Lecturer: We want the fraction of gas molecules that end up chemisorbed on a stepped surface when the steps do all the capturing. First the premises. Straight parallel steps lie a distance L apart. A uniform flux J of molecules strikes the surface. A fraction α is trapped at the point of impact in a mobile state, and the rest scatters back. A trapped molecule wanders until it either desorbs or touches a step, from either side, where it chemisorbs for good. Trapped molecules don't influence one another, and the steps don't fill up.

Student: And "sticking" means what, exactly?

Lecturer: The sticking s is the number of molecules captured at steps divided by the number that strike the surface. A molecule that desorbs and returns counts as a new impact.

PROBLEM 1. The odds of one molecule

Lecturer: Atomic rows run parallel to the steps, with spacing a. A trapped molecule hops to each of its two neighbouring rows at rate Γ and desorbs at rate 1/τ. Find the probability p(x) that it reaches a step, with x measured from the middle of the terrace.

Solution.

Student: I'd follow the path and add up all the histories.

Lecturer: You need just the next event. The total rate of leaving row j is 2Γ + 1/τ. Desorption contributes no capture, and a hop hands the molecule to a neighbour's odds:

p_j = Γ (p_{j−1} + p_{j+1}) / (2Γ + 1/τ)

Rearranged:

Γ (p_{j+1} − 2p_j + p_{j−1}) = p_j / τ

Student: Hops along a row are missing.

Lecturer: They leave the distance to the steps unchanged, so they leave p unchanged. Now let p vary slowly from row to row. The bracket becomes a² p″ plus a term a⁴ p⁗/12 and higher ones. With D = Γa² and λ = √(Dτ), the leading equation is

D p″ = p/τ, or p″ = p/λ²

Its solutions obey p⁗ = p″/λ², so the first dropped term is a²/(12λ²) times the kept one. The premise is therefore a ≪ λ.

Student: Is D = Γa² or half of that?

Lecturer: Each hop adds a² to the mean square displacement across the rows, and hops come at total rate 2Γ. So that displacement is 2Γa²t, which is 2Dt in the convention used here. At the steps capture is certain, p(±L/2) = 1, and the solution is

p(x) = cosh(x/λ) / cosh(L/2λ)

PROBLEM 2. From one molecule to the mean sticking

Lecturer: Average over the points of impact and find s.

Solution.

Student: Impacts are uniform, so I average p over the terrace and multiply by α:

s = (α/L) ∫ p(x) dx, from −L/2 to L/2

The integral of cosh(x/λ) is λ sinh(x/λ), and the two limits give 2λ sinh(L/2λ). Dividing by cosh(L/2λ):

s = α (2λ/L) tanh(L/2λ)

Lecturer: That is the result. Notice where α entered.

Student: As a plain factor. But couldn't trapping be better near a step?

Lecturer: Then α would depend on x and would have to stay inside the integral. The factor stands outside because we took α to be the same everywhere.

PROBLEM 3. The same answer from a balance of fluxes

Student: I'm not convinced. You followed one molecule, but the experiment has a steady population. Why should the two agree?

Lecturer: Make that the problem. Let n(x) be the steady number of trapped molecules per area. Find n, then count what flows into the steps.

Solution.

Student: Supply αJ, loss n/τ, and diffusion:

D n″ − n/τ + αJ = 0

A perfect absorber keeps n = 0 at x = ±L/2. The constant αJτ solves the equation away from the steps, and a cosh repairs the edges:

n(x) = αJτ [1 − cosh(x/λ)/cosh(L/2λ)]

Lecturer: The flow per length of step into the right-hand edge is −D n′(L/2). The left-hand edge takes the same by symmetry.

Student: So together they take

2D · αJτ · (1/λ) tanh(L/2λ) = 2αJλ tanh(L/2λ)

because Dτ = λ². The terrace receives JL per length of step. The ratio is α(2λ/L) tanh(L/2λ). Fine, they agree.

Lecturer: And n(x) = αJτ[1 − p(x)]. The population is depleted exactly where the odds of capture are high.

Student: Then here's another objection. The steps remove molecules early, so the mean stay is shorter than τ. Shouldn't λ contain the shorter time?

Lecturer: No. The mean stay is the population divided by the supply. The population per length of step is the integral of n, the supply is αJL, and the quotient is

mean stay = τ (1 − s/α)

It is shorter than τ, as you say. But τ in λ is the inverse of the desorption rate, which is what entered the balance. The steps are already accounted for by the boundary condition, and putting the shorter time into λ would count them twice.

PROBLEM 4. Narrow terraces, wide terraces and the factor of two

Lecturer: Find s for L ≪ λ and for L ≫ λ. Then find what happens if a step captures from one side and reflects molecules arriving from the other.

Solution.

Student: With y = L/2λ the result is s = α tanh(y)/y. For small y, tanh y = y − y³/3 + …, so

L ≪ λ:  s ≈ α [1 − L²/(12λ²)]

For large y, tanh y tends to 1:

L ≫ λ:  s ≈ 2αλ/L

Lecturer: For every y > 0, tanh y is smaller than both y and 1. So s lies below both α and 2αλ/L, whatever the terrace width.

Student: The second one looks like a capture strip of width λ on each side of a step. But the root mean square displacement during a time τ is √(2Dτ), which is √2 λ. Why isn't the strip that wide?

Lecturer: Because the width of the strip is an integral of capture odds, and a displacement is something else. Near one edge of a very wide terrace, at distance d from the step, p becomes exp(−d/λ). Its integral over d from 0 to ∞ is λ. That is the equivalent width in which every trapped molecule would be captured.

Student: And the one-sided step?

Lecturer: Each terrace then has one absorbing edge and one reflecting edge. Measure x from the reflecting edge, where p′ = 0. With p(L) = 1,

p(x) = cosh(x/λ)/cosh(L/λ)

and the average gives

s₁ = α (λ/L) tanh(L/λ)

Student: So half of the first result.

Lecturer: Look at the argument of the tanh. With t = tanh(L/2λ), the double-angle formula gives tanh(L/λ) = 2t/(1 + t²), so

s₁/s = 1/(1 + t²)

The ratio tends to 1/2 on wide terraces and to 1 on narrow ones. On a narrow terrace a reflected molecule still has time to cross to the other edge.

PROBLEM 5. Does the hopping matter?

Student: You replaced rows by a smooth coordinate. I'd like to see the sum over rows.

Lecturer: Good. Let L = Na with N a whole number. Each period contains one step row and N − 1 terrace rows, and a molecule trapped on the step row counts as captured. Find the mean sticking s_N without the continuum step.

Solution.

Lecturer: Count j from one step to the next, from 0 to N, and try

p_j = cosh(κ(j − N/2)) / cosh(κN/2)

Student: At both steps it gives 1. In the row equation, the two neighbours add up to 2 cosh κ times p_j. So 2Γ(cosh κ − 1) = 1/τ. Since cosh κ − 1 = 2 sinh²(κ/2),

2 sinh(κ/2) = 1/√(Γτ) = a/λ

Lecturer: Now the sum over terrace rows. Use

2 sinh(κ/2) cosh(κu) = sinh(κ(u + ½)) − sinh(κ(u − ½))

with u = j − N/2. The terms cancel in pairs and leave

Σ cosh(κu) = sinh(κ(N − 1)/2) / sinh(κ/2) = sinh(κN/2) coth(κ/2) − cosh(κN/2)

Student: Divide by cosh(κN/2) and add 1 for the step row. The loose cosh cancels that 1:

s_N = α tanh(κN/2) / [N tanh(κ/2)]

Lecturer: Let a/λ go to zero at fixed L/λ. Then κ approaches a/λ, κN approaches L/λ, and N tanh(κ/2) approaches L/2λ. The continuum result comes back.

PROBLEM 6. Heating the surface

Lecturer: Let Γ = ν exp(−E_m/k_BT) and 1/τ = ν exp(−E_d/k_BT), with the same prefactor ν for both, and let α be independent of temperature. Find the slope of ln s against β = 1/(k_BT).

Solution.

Student: First λ = a√(Γτ), so

λ = a exp[(E_d − E_m)/(2k_BT)]

The prefactor cancels. If s is proportional to λ, the slope is (E_d − E_m)/2.

Lecturer: That holds in the wide-terrace limit. In general, differentiate ln s = ln α + ln tanh y − ln y with respect to ln y:

d ln s/d ln y = y/(sinh y cosh y) − 1 = 2y/sinh(2y) − 1

Since y = L/2λ, ln y falls as ln λ rises, and d ln λ/dβ = (E_d − E_m)/2. So

d ln s/dβ = ½(E_d − E_m) [1 − (L/λ)/sinh(L/λ)]

Student: The bracket lies between 0 and 1. So for E_d > E_m, heating lowers s, although the molecules hop faster?

Lecturer: Yes. Heating speeds up hopping, but with the larger barrier desorption speeds up by a larger factor. The number of hops before desorption falls, and λ with it.

PROBLEM 7. N₂ on stepped ruthenium

Lecturer: Now a model of N₂ on stepped ruthenium. The terraces are 20 nm wide and the surface is at 500 K. The gas is at 300 K and 10⁻⁶ Pa, with a molecular mass of 28.0 amu. For the model we assume a row spacing a = 0.25 nm, a prefactor ν = 10¹³ s⁻¹, barriers E_m = 0.10 eV and E_d = 0.40 eV, and a trapping probability α = 0.5. Perfect capture at the steps is assumed too. Find λ and s, test the premises, and see what changes with L, with T and with one-sided capture.

Solution.

Student: First the lifetime and the diffusion coefficient:

τ = exp(E_d/k_BT)/ν = 1.08 ns
D = a²ν exp(−E_m/k_BT) = 6.14 × 10⁻⁴ cm²/s
λ = √(Dτ) = 8.13 nm

Then L/2λ = 1.23, and

s = α (2λ/L) tanh(L/2λ) = 0.342

Lecturer: So of the trapped molecules, a fraction s/α = 0.685 reaches a step, and the remaining 0.315 desorbs. A molecule that lands in the middle of the terrace has odds of 1/cosh(L/2λ) = 0.538.

Student: So N₂ sticks to stepped ruthenium with that probability?

Lecturer: The model does. The barriers, α and the perfect steps were assumed, and s inherits all of them.

Student: Then at least check the smooth coordinate. There are N = 80 row spacings per terrace. The row sum of Problem 5 gives s_N = 0.34245, against 0.34241 from the continuum.

Lecturer: The relative difference is 1.0 × 10⁻⁴, below one part in a thousand. Next, the dilute population. The impingement flux of an ideal gas is

J = P/√(2πm k_BT_gas) = 2.87 × 10¹² cm⁻² s⁻¹

with P the gas pressure and m the molecular mass.

Student: The population peaks in the middle, at αJτ[1 − 1/cosh(L/2λ)]. Times an area a², that is 4.5 × 10⁻¹³ molecules. Less than one in a million such cells is occupied.

Lecturer: So encounters between trapped molecules can be left out of this model. And the steps?

Student: Each length of step collects sJL per time, half from either side. On a segment of length a, an exposure of 1 s delivers sJLa times the exposure, which is 0.0492 molecules on average.

Lecturer: That is below one tenth. The fraction of segments that have received a molecule can't exceed the mean number received, so more than nine tenths are still untouched. The calculated s is the sticking at the start of the exposure.

Student: Now the terrace width, at the same temperature:

L = 5 nm:  s = 0.485
L = 20 nm:  s = 0.342
L = 80 nm:  s = 0.102

Lecturer: Compare the ends with Problem 4. The narrowest terrace lies within a twentieth of the ceiling α = 0.5. The widest lies within a thousandth of 2αλ/L = 0.102.

The sticking bends away from the ceiling α and joins the falling line 2αλ/L, passing below the point where the two limits cross, at L = 2λ = 16.3 nm. Plotted is s against the terrace width L on logarithmic axes, with the surface held at 500 K, so that λ = 8.13 nm, and with α = 0.5.

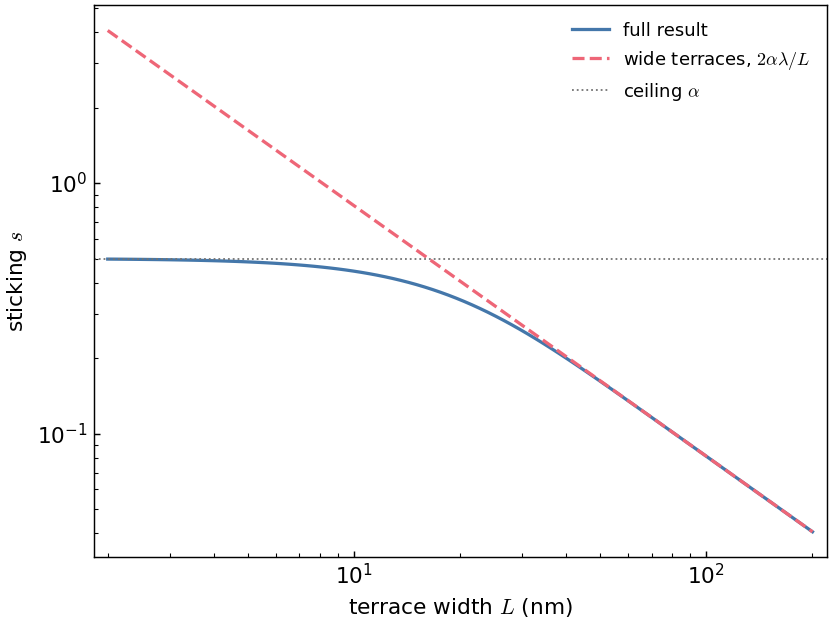

Student: And cooling the surface to 400 K should help, by Problem 6.

Lecturer: It lengthens λ to 19.4 nm and raises s on the 20 nm terrace to 0.460. At 500 K the local slope d ln s/dβ is 86.5 meV, against 150 meV in the wide-terrace limit. Reading the slope as half the barrier difference would underestimate that difference on this terrace.

Student: Last one. If the steps capture from one side alone?

Lecturer: Then s₁ = α(λ/L) tanh(L/λ) = 0.200 at 500 K, which is 0.585 of the two-sided value. It exceeds one half because some molecules turned back at the reflecting edge still reach the absorbing one before they desorb.